# Racah's formula for $jK$ pair coupling

## Premises and notation

An atom consists of a core and one outer electron $nl$ with $l\ge1$. Besides closed subshells, the core has one electron or one hole in a subshell of orbital angular momentum $l_c$, different from the subshell $nl$. Angular momenta are in units of $\hbar$ and are coupled in the order

$$\mathbf j=\mathbf l_c+\mathbf s_c,\qquad \mathbf K=\mathbf j+\mathbf l,\qquad \mathbf J=\mathbf K+\mathbf s,$$

where $\mathbf s_c$ is the spin of the core and $\mathbf s$ that of the outer electron. Three premises define the treatment.

1. The atom is described by a single configuration. The normalised radial functions $u_c(r)$ and $u_{nl}(r)$, each $r$ times a radial wave function, do not depend on $j$. Closed subshells supply a central field. The other interactions in the Hamiltonian are the Coulomb repulsion between core and outer electron and the spin–orbit energy of each.
2. The spin–orbit splitting $\Delta$ of the core is large compared with the nonspherical direct Coulomb energy between core and outer electron. That energy is therefore taken in first order within one value of $j$.
3. The exchange energy and the spin–orbit energy of the outer electron are small compared with the separations between different $K$. Both are left out until Problem 6.

At each **Predict**, settle on an answer before reading on.

## Problem 1. Isolate the quadrupole term

*For a one-electron core, separate the direct Coulomb energy into radial and angular factors. Write the quadrupole part as a product of one tensor for each electron.*

**Predict.** How many multipoles survive for a $p$ core and an $f$ electron?

**Solution.** Let $\mathbf n_1$ and $\mathbf n_2$ be the unit vectors toward the core electron and the outer electron, and let $r_<$ and $r_>$ be the smaller and the larger of their radii. The Legendre expansion is

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\mathbf n_1\cdot\mathbf n_2).$$

Averaging over the radial functions gives the direct energy as the angular operator $\sum_kF^kP_k$, with the positive Slater integrals

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\iint u_c^2(r_1)\,u_{nl}^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2 .$$

The superscript on $F^k$ is an index.

By the addition theorem, $P_k$ is a sum of products of rank-$k$ spherical harmonics, one for each electron. Within the configuration, parity requires even $k$, and the triangle rule requires $k\le2l_c$ and $k\le2l$. For a $p$ core two terms survive: $k=0$, which shifts all states equally, and the quadrupole term $k=2$. For larger $l_c$, what follows gives the $k=2$ part of the direct energy.

Define the symmetric traceless tensor $Q_{ab}=n_an_b-\tfrac13\delta_{ab}$, and sum over repeated Cartesian indices $a,b,c$. Then $Q_{ab}(1)Q_{ab}(2)=(\mathbf n_1\cdot\mathbf n_2)^2-\tfrac13$, so the quadrupole operator is

$$V_Q=F^2P_2(\mathbf n_1\cdot\mathbf n_2)=\tfrac32F^2\,Q_{ab}(1)\,Q_{ab}(2).\tag{1}$$

## Problem 2. The quadrupole of the outer electron

*Express $Q_{ab}(2)$, within the states of fixed $l$, through the components of $\mathbf l$.*

**Predict.** The state $m=l$ is concentrated near the equatorial plane. What is the sign of $\langle Q_{zz}\rangle$ in it?

**Solution.** From $\mathbf l$ build the symmetric traceless tensor

$$T_{ab}(\mathbf l)=\tfrac12(l_al_b+l_bl_a)-\tfrac13\delta_{ab}\,l(l+1).$$

Both $Q$ and $T$ have rank 2. By the Wigner–Eckart theorem their matrices within one multiplet are proportional, $Q_{ab}\to A_lT_{ab}(\mathbf l)$, and one matrix element fixes $A_l$.

Take $m=l$, whose angular density is proportional to $\sin^{2l}\theta$. With $x=\cos\theta$, integration by parts gives, for $p\ge0$,

$$\frac{\int_{-1}^1x^2(1-x^2)^p\,dx}{\int_{-1}^1(1-x^2)^p\,dx}=\frac1{2p+3}.\tag{2}$$

Setting $p=l$ yields

$$\langle Q_{zz}\rangle=\frac1{2l+3}-\frac13=-\frac{2l}{3(2l+3)},\qquad \langle T_{zz}\rangle=\frac{l(2l-1)}3 .$$

The equatorial density has negative $\langle Q_{zz}\rangle$, and the ratio of the two values is

$$A_l=-\frac{2}{(2l-1)(2l+3)}.\tag{3}$$

## Problem 3. The quadrupole of the core

*Find the constant $B_j$ in $Q_{ab}(1)\to B_jT_{ab}(\mathbf j)$ for one electron of total angular momentum $j$.*

**Predict.** A given $j$ can arise from $l_c=j-\tfrac12$ or from $l_c=j+\tfrac12$. Does $B_j$ depend on which?

**Solution.** Use the state $m=j$ and sum its density over spin. For $l_c=j-\tfrac12$ the state is $Y_{l_c,l_c}$ with spin up, so the density is proportional to $\sin^{2j-1}\theta$.

For $l_c=j+\tfrac12$ the Clebsch–Gordan coefficients give $Y_{l_c,l_c-1}$ with spin up the weight $1/(2l_c+1)$, and $Y_{l_c,l_c}$ with spin down the weight $2l_c/(2l_c+1)$. Since $|Y_{l_c,l_c-1}|^2=2l_c\cot^2\theta\,|Y_{l_c,l_c}|^2$, the density is proportional to

$$(1+\cot^2\theta)\sin^{2l_c}\theta=\sin^{2j-1}\theta .$$

The two densities agree, so $B_j$ does not depend on $l_c$. Equation (2) with $p=j-\tfrac12$ gives

$$\langle Q_{zz}\rangle=\frac1{2j+2}-\frac13=-\frac{2j-1}{6(j+1)},\qquad\langle T_{zz}\rangle=\frac{j(2j-1)}3 .$$

For $j\ge\tfrac32$ the ratio is

$$B_j=-\frac1{2j(j+1)}.\tag{4}$$

For $j=\tfrac12$ the triangle rule makes every matrix element of a rank-2 tensor vanish. The replacement then reads $0=0$, and (4) may be kept for this case too.

## Problem 4. Assemble the formula

*Find the eigenvalues of $V_Q$ for fixed $j$ and $l$. Check their sign, their weighted mean and the case $j=\tfrac12$.*

**Predict.** For commuting vectors, $T_{ab}(\mathbf j)T_{ab}(\mathbf l)$ would equal $(\mathbf j\cdot\mathbf l)^2-\tfrac13\mathbf j^2\mathbf l^2$. What do the commutators add?

**Solution.** Write $\hat h=\mathbf j\cdot\mathbf l$. Components of $\mathbf j$ commute with components of $\mathbf l$, so

$$T_{ab}(\mathbf j)T_{ab}(\mathbf l)=\tfrac12(j_aj_b+j_bj_a)\,l_al_b-\tfrac13j(j+1)l(l+1).$$

The first ordering gives $j_aj_bl_al_b=\hat h^2$. In the second, use $j_bj_a=j_aj_b-i\epsilon_{abc}j_c$ and $\epsilon_{abc}l_al_b=il_c$ to obtain $j_bj_al_al_b=\hat h^2+\hat h$. The commutators thus add a term linear in $\hat h$:

$$T_{ab}(\mathbf j)T_{ab}(\mathbf l)=\hat h^2+\tfrac12\hat h-\tfrac13j(j+1)l(l+1).\tag{5}$$

Squaring $\mathbf K=\mathbf j+\mathbf l$ shows that $\hat h$ is diagonal in the states of definite $K=|j-l|,\dots,j+l$, with eigenvalue

$$h=\tfrac12\left[K(K+1)-j(j+1)-l(l+1)\right].$$

The quadrupole interaction therefore selects $K$ as a quantum number. Inserting (3), (4) and (5) into (1) gives, for a one-electron core,

$$E_Q=+f_2F^2,\qquad f_2=\frac{6h^2+3h-2j(j+1)l(l+1)}{4j(j+1)(2l-1)(2l+3)}.\tag{6}$$

*Sign.* For $K=j+l$ one has $h=jl$, and (6) reduces to

$$f_2=\frac{(2j-1)\,l}{4(j+1)(2l+3)}.$$

This is positive for $j\ge\tfrac32$: in the state $M_K=K$ both densities are concentrated near the same plane, and their repulsion exceeds its spherical average.

*Weighted mean.* The trace of $T_{ab}(\mathbf l)$ over a multiplet is rotationally invariant, hence proportional to $\delta_{ab}$, and it vanishes because $T_{aa}=0$. So $V_Q$ has zero trace, and $\sum_K(K+\tfrac12)f_2=0$.

*The case $j=\tfrac12$.* Here $K=l\pm\tfrac12$, with $h=l/2$ or $h=-(l+1)/2$. Both values give $6h^2+3h=\tfrac32l(l+1)$, which cancels the last term of the numerator. Thus $E_Q=0$ for both $K$.

## Problem 5. Replace the electron by a hole

*Find $E_Q$ for a core subshell that lacks one electron.*

**Predict.** Does the energy grow with the number of electrons in the subshell, or keep its magnitude?

**Solution.** In (1), $Q_{ab}(1)$ is now replaced by the sum of $Q_{ab}$ over the electrons of the subshell. For the full subshell this sum has zero expectation value, because $T_{ab}(\mathbf j)$ has zero trace over each $j$ multiplet.

Up to a phase, the core state $|j,m\rangle$ is the full subshell with the spin-orbital $(j,-m)$ removed. Hence

$$\Big\langle\sum_iQ_{zz}(i)\Big\rangle=0-B_j\left[(-m)^2-\tfrac13j(j+1)\right].$$

This is the negative of the one-electron value for every $m$. By the Wigner–Eckart theorem, $B_j$ changes to $-B_j$ for all components. The energy keeps its magnitude and reverses its sign, which gives **Racah's formula for a one-hole core**:

$$\boxed{E_Q=-F^2\,\frac{6h^2+3h-2j(j+1)l(l+1)}{4j(j+1)(2l-1)(2l+3)}}\tag{7}$$

It too vanishes for $j=\tfrac12$.

## Problem 6. Find the pairs

*Add the spin of the outer electron. Find the levels belonging to each $K$, and their splitting by the outer spin–orbit energy $\zeta_{nl}\,\mathbf l\cdot\mathbf s$.*

**Predict.** Can $V_Q$ distinguish two values of $J$ that share the same $j$ and $K$?

**Solution.** Since $j$ is half-integral and $l$ integral, $K\ge\tfrac12$, and each $K$ gives two levels, $J=K\pm\tfrac12$. Neither $V_Q$ nor the core spin–orbit energy contains $\mathbf s$, so these two levels have the same energy. Of the interactions in premise 1, exchange and the outer spin–orbit energy remain to separate them. Under premise 3 each $K$ is therefore a **close pair**.

Within one $K$, the projection theorem replaces $\mathbf l$ by $\mathbf K\,\langle\mathbf l\cdot\mathbf K\rangle/[K(K+1)]$, where

$$\langle\mathbf l\cdot\mathbf K\rangle=\tfrac12\left[K(K+1)+l(l+1)-j(j+1)\right].$$

The eigenvalues of $\mathbf K\cdot\mathbf s$ are $K/2$ for $J=K+\tfrac12$ and $-(K+1)/2$ for $J=K-\tfrac12$. Their difference is $K+\tfrac12$, so the first-order spin–orbit part of $E_{K+1/2}-E_{K-1/2}$ is

$$\delta_K=\tfrac12\zeta_{nl}\,(K+\tfrac12)\,\frac{K(K+1)+l(l+1)-j(j+1)}{K(K+1)}.\tag{8}$$

This step needs the different $K$ to be separated. For $j=\tfrac12$ the first-order quadrupole energy supplies no such separation; Problem 8 finds one in the coupling between the two values of $j$.

## Problem 7. The pattern of Si $3p\,nf$

*List the pairs of the silicon configuration $3s^23p\,nf$ and their quadrupole energies.*

**Predict.** Which sign applies, and does the energy rise steadily with $K$?

**Solution.** The core is $\mathrm{Si}^+\,3s^23p$, with one electron in its open subshell, so (6) applies with $l_c=1$ and $l=3$. For $j=\tfrac12$ the pairs $K=\tfrac52$ and $K=\tfrac72$ have $E_Q=0$. For $j=\tfrac32$,

$$f_2=\frac{2h^2+h-30}{225},$$

which gives four pairs:

| $K$ | $J$ | $h$ | $f_2$ |
|---|---|---|---|
| $3/2$ | $1,\ 2$ | $-6$ | $4/25$ |
| $5/2$ | $2,\ 3$ | $-7/2$ | $-1/25$ |
| $7/2$ | $3,\ 4$ | $0$ | $-2/15$ |
| $9/2$ | $4,\ 5$ | $9/2$ | $1/15$ |

The energy is a parabola in $h$ with its minimum at $h=-\tfrac14$, so it is not monotonic in $K$. From the bottom upward the order is $K=\tfrac72,\tfrac52,\tfrac92,\tfrac32$. The successive intervals are $7$, $8$ and $7$ times $F^2/75$, in a ratio independent of the radial functions. By (7), a $p^5nf$ configuration has the inverted order.

## Problem 8. Test the premise that $j$ is fixed

*For $3p\,nf$, keep the matrix elements of $V_Q$ between $j=\tfrac12$ and $j=\tfrac32$. Find how they move the pairs.*

**Predict.** Which of the four $j=\tfrac32$ pairs stay where (6) puts them?

**Solution.** Both $V_Q$ and the core spin–orbit energy commute with $\mathbf K$. The values $K=\tfrac32$ and $K=\tfrac92$ occur once each, so these pairs do not move. The values $\tfrac52$ and $\tfrac72$ occur for both $j$. For each of them, in the basis $j=\tfrac12,\tfrac32$ with real phases,

$$P_2=\begin{pmatrix}0&w\\w&f_2\end{pmatrix}.$$

To find $w$, use the basis in which $P_2$ is diagonal, that of $\mathbf L=\mathbf l_c+\mathbf l$. Apply (3) to both electrons, and (5) with $\mathbf l_c$ in place of $\mathbf j$:

$$P_2=\tfrac2{75}\left(h_L^2+\tfrac12h_L-8\right),\qquad h_L=\tfrac12\left[L(L+1)-14\right].$$

For $L=2,3,4$ the eigenvalues are $\tfrac4{25}$, $-\tfrac15$ and $\tfrac1{15}$. Since $\mathbf K=\mathbf L+\mathbf s_c$, the block $K=\tfrac52$ contains $L=2,3$, and the block $K=\tfrac72$ contains $L=3,4$.

The traces of the blocks are $-\tfrac1{25}$ and $-\tfrac2{15}$, in agreement with Problem 7. Their determinants equal $-w^2$, so

$$w^2=\tfrac4{25}\cdot\tfrac15\quad(K=\tfrac52),\qquad w^2=\tfrac15\cdot\tfrac1{15}\quad(K=\tfrac72).$$

Measure energies from the unperturbed $j=\tfrac12$ group, and let $j=\tfrac32$ lie higher by $\Delta$. With $D=\Delta+f_2F^2$ and $W=|w|F^2$, each block of the Hamiltonian has the eigenvalues $D/2\pm\sqrt{D^2/4+W^2}$. For $D>0$ these are $D+\sigma$ and $-\sigma$, where

$$\sigma=\sqrt{\frac{D^2}4+W^2}-\frac D2<\frac{W^2}{D}.\tag{9}$$

The eigenvectors contain the other value of $j$ with the weight

$$\eta=\frac{\sigma}{D+2\sigma}.\tag{10}$$

For $F^2\ll\Delta$, the ratio $\sigma/F^2$ is of order $F^2/\Delta$, so the shifts are small compared with the intervals given by (6). The two $j=\tfrac12$ pairs are then lowered by different amounts, which separates them.

## Problem 9. Numbers for a model of Si $3p\,4f$ and $3p\,6f$

*Model the core by an assumed splitting $\Delta$ of 300 cm⁻¹ and an assumed mean square radius $\langle r^2\rangle_{3p}=\rho\,a_0^2$, with $\rho$ equal to 7 and $a_0$ the Bohr radius. Take the $nf$ orbital to be hydrogenic for unit charge and infinite nuclear mass. Treat it as lying outside the core: put $r_<=r_1$ and $r_>=r_2$, and set the exchange integrals to zero. Find the energies and the pair splittings.*

**Predict.** Does Racah's formula work better for $n=4$ or for $n=6$?

**Solution.** All numbers below belong to this model, and energies are quoted as wavenumbers. The Slater integral factorises into $\langle r^2\rangle_{3p}\langle r^{-3}\rangle_{nf}$ times $e^2/4\pi\varepsilon_0$. The hydrogenic expectation value is

$$\langle r^{-3}\rangle_{nl}=\frac1{a_0^3\,n^3\,l(l+\frac12)(l+1)}.$$

With $l=3$ and the Hartree energy $E_{\rm h}=e^2/(4\pi\varepsilon_0a_0)$,

$$F^2=\frac{\rho\,E_{\rm h}}{42\,n^3}.$$

This is 572 cm⁻¹ for $4f$ and 169 cm⁻¹ for $6f$. The table gives the pair energies in cm⁻¹, measured from the unperturbed $j=\tfrac12$ group of the same $n$. The Racah columns use (6), with $\Delta$ added for $j=\tfrac32$; the mixed columns include the shifts (9).

| $j$ | $K$ | $4f$, Racah | $4f$, mixed | $6f$, Racah | $6f$, mixed |
|---|---|---|---|---|---|
| $1/2$ | $5/2$ | 0 | -33.6 | 0 | -3.1 |
| $1/2$ | $7/2$ | 0 | -18.0 | 0 | -1.4 |
| $3/2$ | $7/2$ | 223.8 | 241.8 | 277.4 | 278.8 |
| $3/2$ | $5/2$ | 277.1 | 310.8 | 293.2 | 296.3 |
| $3/2$ | $9/2$ | 338.1 | 338.1 | 311.3 | 311.3 |
| $3/2$ | $3/2$ | 391.4 | 391.4 | 327.1 | 327.1 |

For both $n$ the larger shift is that of $K=\tfrac52$. For $4f$ it amounts to 63 % of the smallest Racah interval $7F^2/75$, and the admixed weight (10) is 9.8 %. For $6f$ these figures fall to 20 % and 1.0 %. Racah's formula works better for $6f$ because $F^2$ falls as $n^{-3}$ while $\Delta$ stays fixed.

The plot below shows the energies of the four $j=\tfrac32$ pairs of $3p\,nf$, measured as in the table, against $F^2/\Delta$ at fixed $\Delta$; the model places $6f$ at $F^2/\Delta$ equal to 0.56 and $4f$ at 1.9. Racah's formula gives straight lines of slope $f_2$, and the pairs $K=\tfrac32$ and $K=\tfrac92$ stay on theirs. The mixed pairs $K=\tfrac52$ and $K=\tfrac72$ start along their Racah lines and bend upward by the shift (9), which at first grows as the square of $F^2/\Delta$.

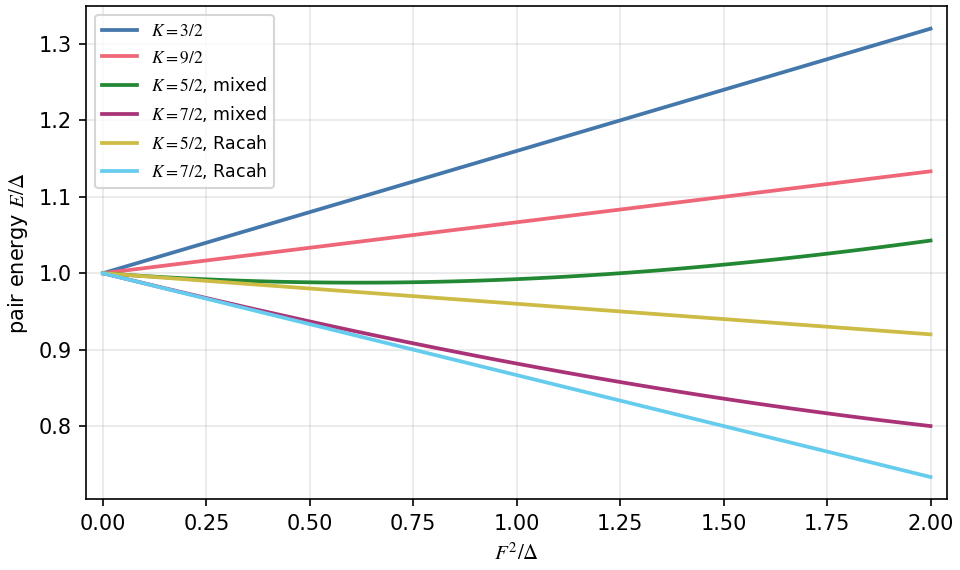

**Predict.** Do the $j=\tfrac32$ pairs also become closer, relative to the Racah intervals between them, as $n$ rises?

In the Coulomb field of unit charge, with $\alpha$ the fine-structure constant,

$$\zeta_{nf}=\tfrac12\alpha^2E_{\rm h}\,a_0^3\langle r^{-3}\rangle_{nf},\qquad\frac{\zeta_{nf}}{F^2}=\frac{\alpha^2}{2\rho}.$$

The factor $\langle r^{-3}\rangle_{nf}$ cancels, so for the $j=\tfrac32$ pairs the splitting (8), relative to the Racah intervals, does not depend on $n$. Among these pairs the splitting is largest for $K=\tfrac92$, where $\delta_K=\tfrac{10}3\zeta_{nf}$. For $6f$ this is 0.0021 cm⁻¹, a fraction 1.4 × 10⁻⁴ of the smallest Racah interval.

In this exchange-free model, Si $3p\,6f$ thus consists of six close pairs. The two built on $j=\tfrac12$ are separated by 1.7 cm⁻¹ through the mixing of $j$. The four built on $j=\tfrac32$ follow in Racah's order $K=\tfrac72,\tfrac52,\tfrac92,\tfrac32$, over a first-order span $22F^2/75$ of 49.7 cm⁻¹.